\section*{NDDO dipole moment and class IV charges: a wrong attempt and its repair}

We seek the atomic charges, bond orders and dipole moment of a model of dimethyl ether, $\mathrm{CH_3OCH_3}$, from a density matrix of the NDDO type (neglect of diatomic differential overlap). The first attempt, in Section~\ref{sec:wrong}, is wrong. At each prompt, write down your prediction before reading on.

\section{Conventions and model}

Charges are in units of $e>0$, and a dipole points from negative to positive charge. Indices $k,l$ label atoms and $i,j$ real basis functions. The core charges $Z_k$ are 6 for O, 4 for C and 1 for H, so the neutral molecule has $N=20$ valence electrons. For a closed shell the NDDO density matrix is
\begin{equation}
P=2\sum_{n\ \mathrm{occupied}}c_nc_n^{T},\qquad c_n^{T}c_m=\delta_{nm}.
\label{eq:P}
\end{equation}

We assume tetrahedral angles at C and O, and bond lengths $R=1.4$~\AA{} for C--O and $r=1.1$~\AA{} for C--H. Oxygen is at the origin, and the $z$ axis points to the midpoint of the carbons. The unit vectors from O to the carbons then obey $\mathbf u_++\mathbf u_-=(2/\sqrt3)\hat{\mathbf z}$. Four tetrahedral unit vectors sum to zero, so the three C--H unit vectors of a methyl group sum to its $\mathbf u_\pm$. Point charges $q_{\mathrm O},q_{\mathrm C},q_{\mathrm H}$ therefore have a dipole along $z$,
\begin{equation}
\mu_{\mathrm{pt}}=\frac{2e}{\sqrt3}\left[(q_{\mathrm C}+3q_{\mathrm H})R+q_{\mathrm H}r\right].
\label{eq:pt}
\end{equation}

Each hydrogen carries an $s$ orbital. Each C and O carries four hybrids $(s+\sqrt3\,p_{\mathbf u})/2$ along its tetrahedral directions $\mathbf u$. We assume a localised density: two oxygen hybrids hold lone pairs, and each of the eight bonds holds a pair in a two-orbital vector $c=(\sqrt{(1-x)/2},\sqrt{(1+x)/2})^{T}$. The atomic functions $\chi$ of a bond overlap by $\sigma$. The bond blocks of $P$ and of the overlap matrix $S$ are
\begin{equation}
P=\begin{pmatrix}1-x&b\\ b&1+x\end{pmatrix},\qquad
S=\begin{pmatrix}1&\sigma\\ \sigma&1\end{pmatrix},\qquad b=\sqrt{1-x^2},
\label{eq:block}
\end{equation}
and all other off-diagonal elements are taken as zero. Subscript 1 denotes C--O, with the carbon orbital first; subscript 2 denotes C--H, with the hydrogen orbital first. We assume polarities $x_1=0.15$, $x_2=0.02$ and overlaps $\sigma_1=0.6$, $\sigma_2=0.7$.

A class IV charge is a parametrised mapping of a population charge $q_k^0$. The form of Charge Model 2 (CM2) uses bond orders $B_{kl}=B_{lk}$:
\begin{equation}
q_k=q_k^0+\sum_{l\ne k}\tau_{kl},\qquad
\tau_{kl}=D_{kl}B_{kl}+C_{kl}B_{kl}^2,
\label{eq:map}
\end{equation}
with $D_{kl}=-D_{lk}$ and $C_{kl}=-C_{lk}$. We assume $D_{\mathrm{CO}}=0.05$, $C_{\mathrm{CO}}=0.02$, $D_{\mathrm{HC}}=0.02$ and $C_{\mathrm{HC}}=0.01$. The class IV dipole $\mu_{\mathrm{IV}}$ is defined as the point-charge dipole of the mapped charges. Every number below belongs to this model and is no measured property of the ether.

\section{The wrong attempt}
\label{sec:wrong}

One line in this section is faulty; a superscript w marks the wrong results that follow from it. Mulliken charges and Mayer bond orders are obtained from a population matrix $M$:
\begin{equation}
q_k^0=Z_k-\sum_{i\in k}M_{ii},\qquad
B_{kl}=\sum_{i\in k}\sum_{j\in l}M_{ij}M_{ji}.
\label{eq:pop}
\end{equation}
With a density and an overlap matrix both at hand, the attempt multiplies them, bond by bond:
\begin{equation}
M^{\mathrm w}=PS=\begin{pmatrix}1-x+\sigma b&b+\sigma(1-x)\\ b+\sigma(1+x)&1+x+\sigma b\end{pmatrix}.
\label{eq:bad}
\end{equation}

\paragraph{Predict.} \emph{What charge does this matrix give to oxygen, which has two bonds and two lone pairs?}

Write $t=\sigma b$. Oxygen receives $1+x_1+t_1$ electrons from each bond and four from its lone pairs. Counting in the same way on C and H gives
\begin{equation}
\begin{aligned}
q_{\mathrm O}^{0,\mathrm w}&=-2x_1-2t_1=-1.486,\\
q_{\mathrm C}^{0,\mathrm w}&=x_1-3x_2-t_1-3t_2=-2.603,\\
q_{\mathrm H}^{0,\mathrm w}&=x_2-t_2=-0.680.
\end{aligned}
\label{eq:qw}
\end{equation}
The product of the off-diagonal elements is
\begin{equation}
B^{\mathrm w}=b^2(1+\sigma^2)+2\sigma b,
\label{eq:Bw}
\end{equation}
which is 2.516 for C--O and 2.889 for C--H. Insert the charges in Eq.~\eqref{eq:pt} and add the one-centre dipole of 0.90 debye, which Section~\ref{sec:mend} derives without using $S$. The wrong answer is $\mu^{\mathrm w}=-39.29$ debye.

\section{The symptom}

\paragraph{Predict.} \emph{Which check exposes these charges without any reference value?}

Add them. All three kinds of atom have come out negative, and the total is
\begin{equation}
Q^{\mathrm w}=q_{\mathrm O}^{0,\mathrm w}+2q_{\mathrm C}^{0,\mathrm w}+6q_{\mathrm H}^{0,\mathrm w}
=-4t_1-12t_2=-10.77.
\label{eq:Q}
\end{equation}
The analysis has found 30.77 electrons in a density built from 20.

The dipole inherits this defect. Moving the origin by $a$ along $z$ replaces each $z_k$ by $z_k-a$, so
\begin{equation}
\mu(a)=\mu(0)-eQa.
\label{eq:shift}
\end{equation}
A neutral molecule has the same dipole about every origin. Yet with the origin at the midpoint of the carbons, $a=R/\sqrt3$, the attempt gives $2.52$ debye in place of $-39.29$ debye: even the sign has changed.

The bond orders fail a separate check. A closed-shell population matrix is twice the projector on the occupied orbitals, so $\operatorname{tr}M=N$ and $M^2=2M$. A diagonal element of the second relation reads
\begin{equation}
\sum_{j\ne i}M_{ij}M_{ji}=2M_{ii}-M_{ii}^2=1-(1-M_{ii})^2\le1.
\label{eq:bound}
\end{equation}
Hydrogen has a single basis function, so its bond orders sum to at most 1. The C--H value 2.889 breaks this bound.

\section{The faulty line}

\paragraph{Predict.} \emph{Is the fault in Eq.~\eqref{eq:pop} or in Eq.~\eqref{eq:bad}? Look at the normalisation in Eq.~\eqref{eq:P}.}

The faulty line is Eq.~\eqref{eq:bad}. The condition $c^{T}c=1$ says that $P$ refers to an orthonormal basis, which we identify with the symmetrically orthogonalised functions $\phi=\chi S^{-1/2}$. The matrix $S$ belongs to the functions $\chi$. Forming $PS$ treats $c$ as coefficients of $\chi$, and the bond orbital then has the squared norm
\begin{equation}
c^{T}Sc=1+\sigma b.
\end{equation}
Each pair is counted as $2+2t$ electrons. Two C--O bonds and six C--H bonds give the surplus $4t_1+12t_2$ of Eq.~\eqref{eq:Q}.

\paragraph{Predict.} \emph{What must be done to $P$ before it may be multiplied by $S$?}

It must be transformed to the basis $\chi$. There the coefficients are $S^{-1/2}c$ and the density is $\tilde P=S^{-1/2}PS^{-1/2}$. For one bond,
\begin{equation}
\tilde PS=S^{-1/2}PS^{1/2}=\begin{pmatrix}1-g&b-\sigma g\\ b+\sigma g&1+g\end{pmatrix},\qquad
g=\frac{x}{\sqrt{1-\sigma^2}}.
\end{equation}
This matrix is similar to $P$ and passes both checks. It gives Mulliken charges $\pm g$ and the Mayer order $b^2-\sigma^2g^2=1-g^2$. These describe a different partition of the same electrons. We define the coefficients of Eq.~\eqref{eq:map} for populations in the orthonormal basis, and the repair stays in that basis.

\section{The mended derivation}
\label{sec:mend}

\subsection*{Charges and bond orders}

The overlap matrix of the functions $\phi$ is the unit matrix, so $M=P$. Equation~\eqref{eq:pop} becomes
\begin{equation}
q_k^0=Z_k-\sum_{i\in k}P_{ii},\qquad
B_{kl}=\sum_{i\in k}\sum_{j\in l}P_{ij}^2.
\label{eq:good}
\end{equation}
This $B_{kl}$ is the Wiberg bond order. Both expressions are unchanged by orthogonal transformations among the orbitals of one atom, so they may be evaluated with hybrids. Since $\operatorname{tr}P=N$, the charges sum to zero.

\paragraph{Predict.} \emph{How does the order of a two-orbital bond depend on its polarity?}

With one unit of core charge assigned to each end, Eq.~\eqref{eq:block} gives charges $q^0=\pm x$ and
\begin{equation}
B=b^2=1-(q^0)^2.
\label{eq:B}
\end{equation}
The order is 1 for equal sharing and 0 for complete transfer. In the ether each atom collects such contributions from all its bonds:
\begin{equation}
q_{\mathrm O}^0=-2x_1,\qquad q_{\mathrm C}^0=x_1-3x_2,\qquad q_{\mathrm H}^0=x_2.
\label{eq:q0}
\end{equation}

\subsection*{The dipole moment}

With cores at $\mathbf R_k$ and electron position $\mathbf r$,
\begin{equation}
\boldsymbol\mu=e\sum_kZ_k\mathbf R_k-e\sum_{i,j}P_{ij}\langle i|\mathbf r|j\rangle.
\end{equation}
We adopt the NDDO premises for an $s,p$ basis: products of functions on different atoms are dropped, and one-centre integrals are evaluated with the atomic functions. On atom $k$ put $\mathbf r=\mathbf R_k+\boldsymbol\rho$. The first part gives $\mathbf R_k\delta_{ij}$ and combines with the core term into $eq_k^0\mathbf R_k$.

\paragraph{Predict.} \emph{Which one-centre elements of $\boldsymbol\rho$ survive, and how often does each enter the double sum?}

The operator is odd, so it connects $s$ with $p$. With $s$ positive and the positive lobe of $p_\alpha$ along $+\alpha$, we have $\langle s|\rho_\alpha|p_\beta\rangle=d_k\delta_{\alpha\beta}$. Take Slater $2s$ and $2p$ functions with the common radial factor $f=(2\zeta)^{5/2}\rho\,e^{-\zeta\rho}/\sqrt{24}$. The angular integral is $1/\sqrt3$, and
\begin{equation}
d=\frac1{\sqrt3}\int_0^\infty f^2\rho^3\,\mathrm d\rho=\frac{5}{2\sqrt3\,\zeta}.
\end{equation}
Each element enters twice, as $sp$ and as $ps$. The NDDO dipole moment is therefore
\begin{equation}
\boldsymbol\mu=e\sum_kq_k^0\mathbf R_k-2e\sum_{k\ne\mathrm H}d_k\mathbf P_k^{sp},\qquad
\mathbf P_k^{sp}=(P_{sp_x},P_{sp_y},P_{sp_z})_k.
\label{eq:mu}
\end{equation}

\paragraph{Predict.} \emph{Does the one-centre term of oxygen reinforce or oppose the point-charge dipole?}

Hybrids with populations $n_h$ and directions $\mathbf u_h$ give $\mathbf P^{sp}=(\sqrt3/4)\sum_hn_h\mathbf u_h$. On oxygen the bonding hybrids hold $1+x_1$ and the lone pairs 2, so the sum is $-(1-x_1)(\mathbf u_++\mathbf u_-)$. On carbon the hybrid towards oxygen holds $1-x_1$ and the other three $1+x_2$, so the sum is $(x_1+x_2)\mathbf u_\pm$. With Eqs.~\eqref{eq:pt} and \eqref{eq:q0},
\begin{equation}
\mu=\frac{2e}{\sqrt3}(x_1R+x_2r)+ed_{\mathrm O}(1-x_1)-ed_{\mathrm C}(x_1+x_2).
\label{eq:ether}
\end{equation}
The oxygen term reinforces the point-charge dipole, and the carbon term opposes it. Assumed exponents $\zeta_{\mathrm O}=2.5/a_0$ and $\zeta_{\mathrm C}=1.8/a_0$, with $a_0$ the Bohr radius, give $d_{\mathrm O}=0.306$~\AA{} and $d_{\mathrm C}=0.424$~\AA. The point charges contribute 1.29 debye and the one-centre terms together 0.90 debye, for $\mu=2.19$ debye.

\subsection*{The class IV mapping}

\paragraph{Predict.} \emph{Could a different choice of $C$ and $D$ have removed the surplus electrons of the wrong attempt?}

It could not. Symmetric $B$ and antisymmetric $C,D$ make $\tau_{kl}=-\tau_{lk}$, so the transfers cancel in pairs:
\begin{equation}
\sum_kq_k=\sum_kq_k^0.
\label{eq:cons}
\end{equation}
The mapping conserves the total charge it is given, right or wrong. In the ether, with $\tau_1=\tau_{\mathrm{CO}}$ and $\tau_2=\tau_{\mathrm{HC}}$, it replaces $x_1$ by $x_1+\tau_1$ and $x_2$ by $x_2+\tau_2$ in Eq.~\eqref{eq:q0}. Hence
\begin{equation}
\mu_{\mathrm{IV}}=\frac{2e}{\sqrt3}\left[(x_1+\tau_1)R+(x_2+\tau_2)r\right].
\label{eq:IV}
\end{equation}
The Wiberg orders give $\tau_1=0.068$ and $\tau_2=0.030$.

\paragraph{Predict.} \emph{Does the correction vanish when a bond is pulled apart?}

Equation~\eqref{eq:map} has no constant term, so $\tau_{kl}$ vanishes provided the elements of $P$ between the fragments do. To test this condition, let $c$ be the lower eigenvector of a two-level Hamiltonian with gap $\Delta\ge0$ and coupling $w>0$:
\begin{equation}
H=\begin{pmatrix}\Delta/2&-w\\ -w&-\Delta/2\end{pmatrix},\qquad
P=\mathbf 1-\frac{2H}{\sqrt{\Delta^2+4w^2}},\qquad
B=\frac{4w^2}{\Delta^2+4w^2}.
\end{equation}
Represent dissociation by $w\to0$. At fixed $\Delta>0$, both $B$ and the correction tend to zero, leaving $q^0=\pm1$. At $\Delta=0$ the closed-shell pair stays shared and $B=1$ for every $w>0$. Distance by itself thus does not remove the correction; the density must separate too.

\section{The size of the error}

The table compares the two calculations for the model ether, with dipoles taken about the oxygen atom.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Wrong, $M=PS$ & Mended, $M=P$\\
\hline
$q_{\mathrm O}^0$ & $-1.486$ & $-0.300$\\
$q_{\mathrm C}^0$ & $-2.603$ & $0.090$\\
$q_{\mathrm H}^0$ & $-0.680$ & $0.020$\\
Total charge & $-10.77$ & $0$\\
$B_{\mathrm{CO}}$ & $2.516$ & $0.9775$\\
$B_{\mathrm{CH}}$ & $2.889$ & $0.9996$\\
Mapped $q_{\mathrm O}$ & $-1.991$ & $-0.436$\\
Mapped $q_{\mathrm C}$ & $-2.774$ & $0.068$\\
Mapped $q_{\mathrm H}$ & $-0.539$ & $0.050$\\
$\mu$ (debye) & $-39.29$ & $2.19$\\
$\mu_{\mathrm{IV}}$ (debye) & $-37.37$ & $2.00$\\
\hline
\end{tabular}
\end{center}

Subtracting Eq.~\eqref{eq:q0} from Eq.~\eqref{eq:qw} and using Eq.~\eqref{eq:pt} gives the error of the NDDO dipole about this origin:
\begin{equation}
\mu^{\mathrm w}-\mu=-\frac{2e}{\sqrt3}\left[(t_1+6t_2)R+t_2r\right]=-41.48\ \text{debye}.
\end{equation}
Its magnitude is 19.0 times the mended dipole. It persists for nonpolar bonds, where $t=\sigma$ and $B^{\mathrm w}=(1+\sigma)^2$.

The position $a$ of the origin, measured from oxygen along $z$, is varied in the figure with all model parameters fixed: the mended dipole stays at 2.19 debye, while the wrong one follows Eq.~\eqref{eq:shift} and rises by 51.7 debye per \AA. The lines cross at $a=0.802$~\AA, close to the midpoint of the carbons at 0.808~\AA. The plausible value of 2.52 debye found at that midpoint is thus an accident of the choice of origin.

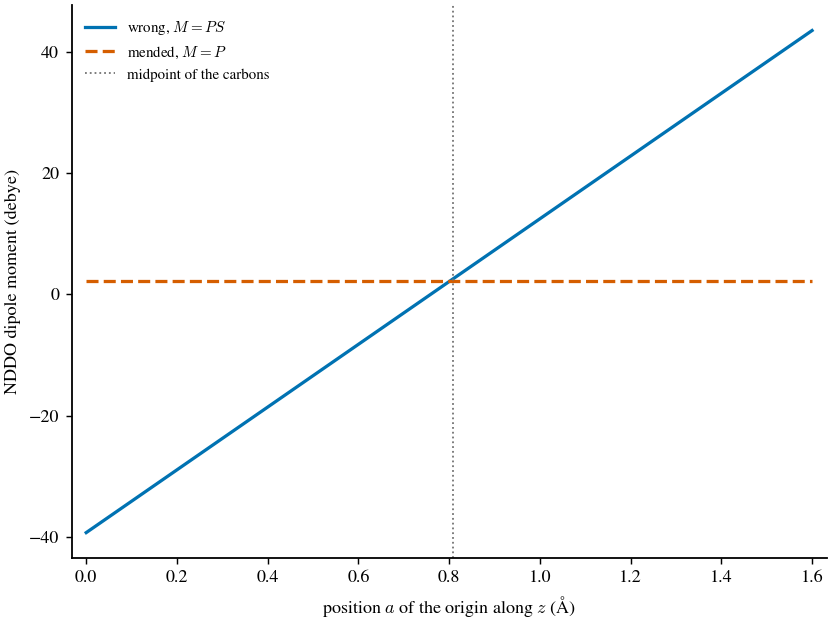

\paragraph{Predict.} \emph{Suppose the charges $q^0$ are repaired but the bond orders are still taken from Eq.~\eqref{eq:Bw}. Does the total charge reveal it?}

It does not: by Eq.~\eqref{eq:cons} the molecule stays neutral, and by Eq.~\eqref{eq:shift} its dipole is independent of the origin. The transfers nevertheless grow to $\tau_1^{\mathrm w}=0.252$ and $\tau_2^{\mathrm w}=0.141$. Equation~\eqref{eq:IV} then gives 4.11 debye in place of 2.00 debye, too large by a factor of 2.06. This remaining error is exposed by Eq.~\eqref{eq:bound}, because the bond order of each hydrogen still exceeds 1.